# Why the squared capacitance stays exponential at high trap density

When the trap density is comparable with the doping, electron emission changes the depletion width so much that the capacitance transient of a Schottky diode is no longer a single exponential, even for one trap level with one emission rate. Its square is still a single exponential. The smallest model that shows this has one trap level with two charge states, one uniform depletion layer and one moving edge.

## The model

Take a Schottky diode on proton-irradiated n-type GaN, with the field along the c axis.

- The shallow donors, of density $N_d$, are fully ionised.
- The traps, of uniform density $N_t<N_d$, are acceptor-like: negative when they hold an electron, neutral when empty.
- A filling pulse ends at $t=0$ and leaves every trap in the depletion layer filled.
- In the depletion layer, traps emit electrons at a constant rate $e_n$ and capture no carriers.
- The total band bending $V>0$, built-in part plus applied reverse bias, is fixed after the pulse.
- The depletion edge is sharp, and the transition layer, where traps near the edge stay filled, is neglected.
- The capacitance is measured with a small signal fast enough to freeze the trap occupation, yet slow enough for free electrons at the edge to follow.

Here $q>0$ is the elementary charge, $\varepsilon$ the absolute permittivity, $A$ the diode area and $W$ the depletion width.

## Solution in three steps

**Step 1: occupation.** The filled fraction $f$ obeys $df/dt=-e_nf$ with $f(0)=1$, so $f=e^{-e_nt}$. The positive space charge has the number density

$$N(t)=N_d-N_t\,e^{-e_nt}.$$

**Step 2: width.** The field magnitude at distance $x$ from the metal is $qN(W-x)/\varepsilon$. Its integral over the layer is the band bending:

$$V=\frac{qN(t)W(t)^2}{2\varepsilon}.$$

Since $N$ rises at fixed $V$, $W$ shrinks. Every point inside the layer at time $t$ has therefore been depleted since $t=0$, which justifies using the same $f$ throughout the layer. Points that the edge has left behind are neutral and add no band bending.

**Step 3: capacitance.** Let the test signal move the edge by $dW$ through material with free-electron density $n$. The exposed charge is $dQ=qAn\,dW$, and the added band bending is $dV=qnW\,dW/\varepsilon$. The density $n$ cancels in the ratio:

$$C=\frac{dQ}{dV}=\frac{\varepsilon A}{W}.$$

Squaring this and inserting $W^2=2\varepsilon V/(qN)$ gives

$$\boxed{C^2(t)=\frac{q\varepsilon A^2}{2V}\left(N_d-N_t\,e^{-e_nt}\right)}$$

No expansion in $N_t/N_d$ was made. The square is linear in the space charge, and the space charge is linear in the trap occupation.

## Numbers for the diode

The diode has $N_d$ = 2 × 10¹⁶ cm⁻³, $N_t$ = 10¹⁶ cm⁻³, $A$ = 0.1 mm² and $V$ = 5 V, at 300 K. The compiled static relative permittivity along c is 10.4 (Ioffe Institute, 300 K). The emission rate is an assumed model parameter, $e_n$ = 10 s⁻¹, so the time constant $1/e_n$ is 100 ms.

| $e_nt$ | $N$ (cm⁻³) | $W$ (nm) | $C$ (pF) | $C^2$ (pF²) |
|---|---|---|---|---|
| 0 | 1.00 × 10¹⁶ | 758 | 12.15 | 147.5 |
| 1 | 1.63 × 10¹⁶ | 593 | 15.52 | 240.8 |
| 2 | 1.86 × 10¹⁶ | 555 | 16.59 | 275.1 |
| $\infty$ | 2 × 10¹⁶ | 536 | 17.18 | 295.1 |

Write $C_\infty$ for the final capacitance. The part of the transient still to come, as a fraction of its full height, is:

| $e_nt$ | from $C^2$ | from $C$ | $e^{-e_nt}$ |
|---|---|---|---|
| 1 | 0.368 | 0.330 | 0.368 |
| 2 | 0.135 | 0.118 | 0.135 |

The column from $C^2$ reproduces the exponential. The column from $C$ lies below it.

## What goes wrong with C itself

Let $r=N_t/N_d$ and $s(t)=C/C_\infty=\sqrt{1-r\,e^{-e_nt}}$. Since $r<1$, the square root can be expanded:

$$\frac{C}{C_\infty}=1-\frac r2e^{-e_nt}-\frac{r^2}{8}e^{-2e_nt}-\frac{r^3}{16}e^{-3e_nt}-\dots$$

One trap level thus produces components at $2e_n$, $3e_n$ and so on. The component at $2e_n$ has $r/4$ times the amplitude of the one at $e_n$, here 0.125. These components come from the square root and represent no further traps.

The local decay rate of $C_\infty-C$ follows by differentiation:

$$\lambda(t)=-\frac{d}{dt}\ln(C_\infty-C)=e_n\,\frac{1+s}{2s}.$$

Because $s<1$ at every finite time, $\lambda>e_n$. As $s\to1$, $\lambda\to e_n$. At $t=0$ the diode has $\lambda$ = 12.1 s⁻¹, which is 20.7 % above the true rate.

How far does the decay rate of the capacitance stray from $e_n$, and how long does the deviation last? The plot shows $\lambda(t)$ for three trap densities, with $N_d$ = 2 × 10¹⁶ cm⁻³ and $e_n$ = 10 s⁻¹ held fixed; the horizontal line is the constant rate obtained from $C^2$. The curves from $C$ start further above this line the larger $N_t/N_d$ is, and all of them fall towards it as the traps empty.

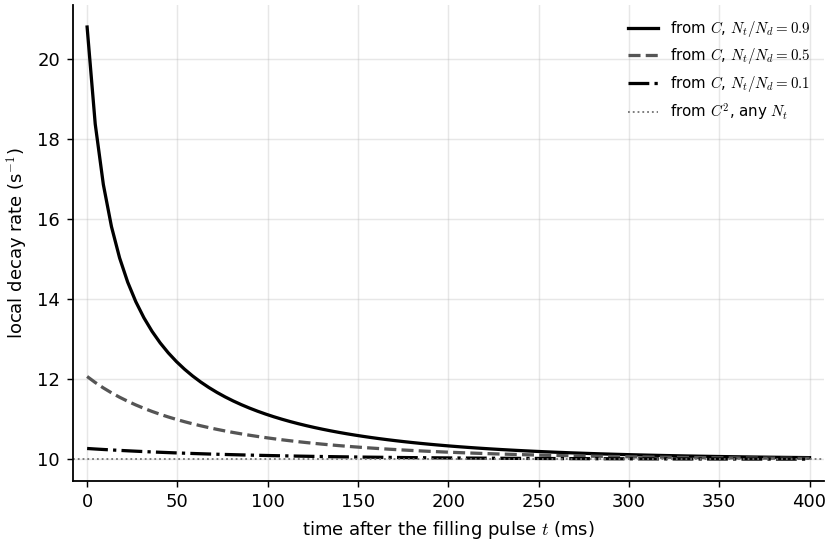

The trap density is affected too. From the squares,

$$N_t=N_d\left(1-\frac{C(0)^2}{C_\infty^2}\right),$$

which returns 1.00 × 10¹⁶ cm⁻³. The first-order expansion in $r$ would instead give $N_t\approx2N_d\,[C_\infty-C(0)]/C_\infty$, or 1.17 × 10¹⁶ cm⁻³. This is too large by the factor $2/[1+s(0)]$ = 1.17.

## Extracting the rate from three readings

Take readings $C_0$, $C_1$ and $C_2$ at times separated by an equal interval $\Delta$. Differences of the squares remove the constant term, and their ratio removes the prefactor:

$$\frac{C_2^2-C_1^2}{C_1^2-C_0^2}=e^{-e_n\Delta},\qquad e_n=\frac1\Delta\ln\frac{C_1^2-C_0^2}{C_2^2-C_1^2}.$$

Neither $C_\infty$, $A$, $V$ nor the doping is needed. With the first three rows of the capacitance table, $\Delta$ = 100 ms and the formula returns 10 s⁻¹. The same formula with $C$ in place of $C^2$ returns 11.5 s⁻¹, an error that comes entirely from the choice of plotted quantity.

## Comparison with the general statement

Now let there be $M$ uniform acceptor-like levels with densities $N_i$ and rates $e_i$, all filled at $t=0$, with $\sum_iN_i<N_d$. Each occupation decays independently, the space charge still rises and the edge still retreats. Steps 2 and 3 hold unchanged, so

$$C^2(t)=\frac{q\varepsilon A^2}{2V}\left(N_d-\sum_{i=1}^{M}N_i\,e^{-e_it}\right).$$

For $M=1$ this is the boxed result. For larger $M$ the squared capacitance is a sum of exponentials with the true rates, each with an amplitude proportional to its own trap density.

The capacitance itself mixes the levels. For $M=2$, with $r_i=N_i/N_d$, the expansion of $C/C_\infty$ contains the cross term

$$-\frac{r_1r_2}{4}\,e^{-(e_1+e_2)t},$$

a component at a rate that belongs to neither level. Squaring the measured capacitance before fitting or subtracting readings removes this mixing under the stated premises.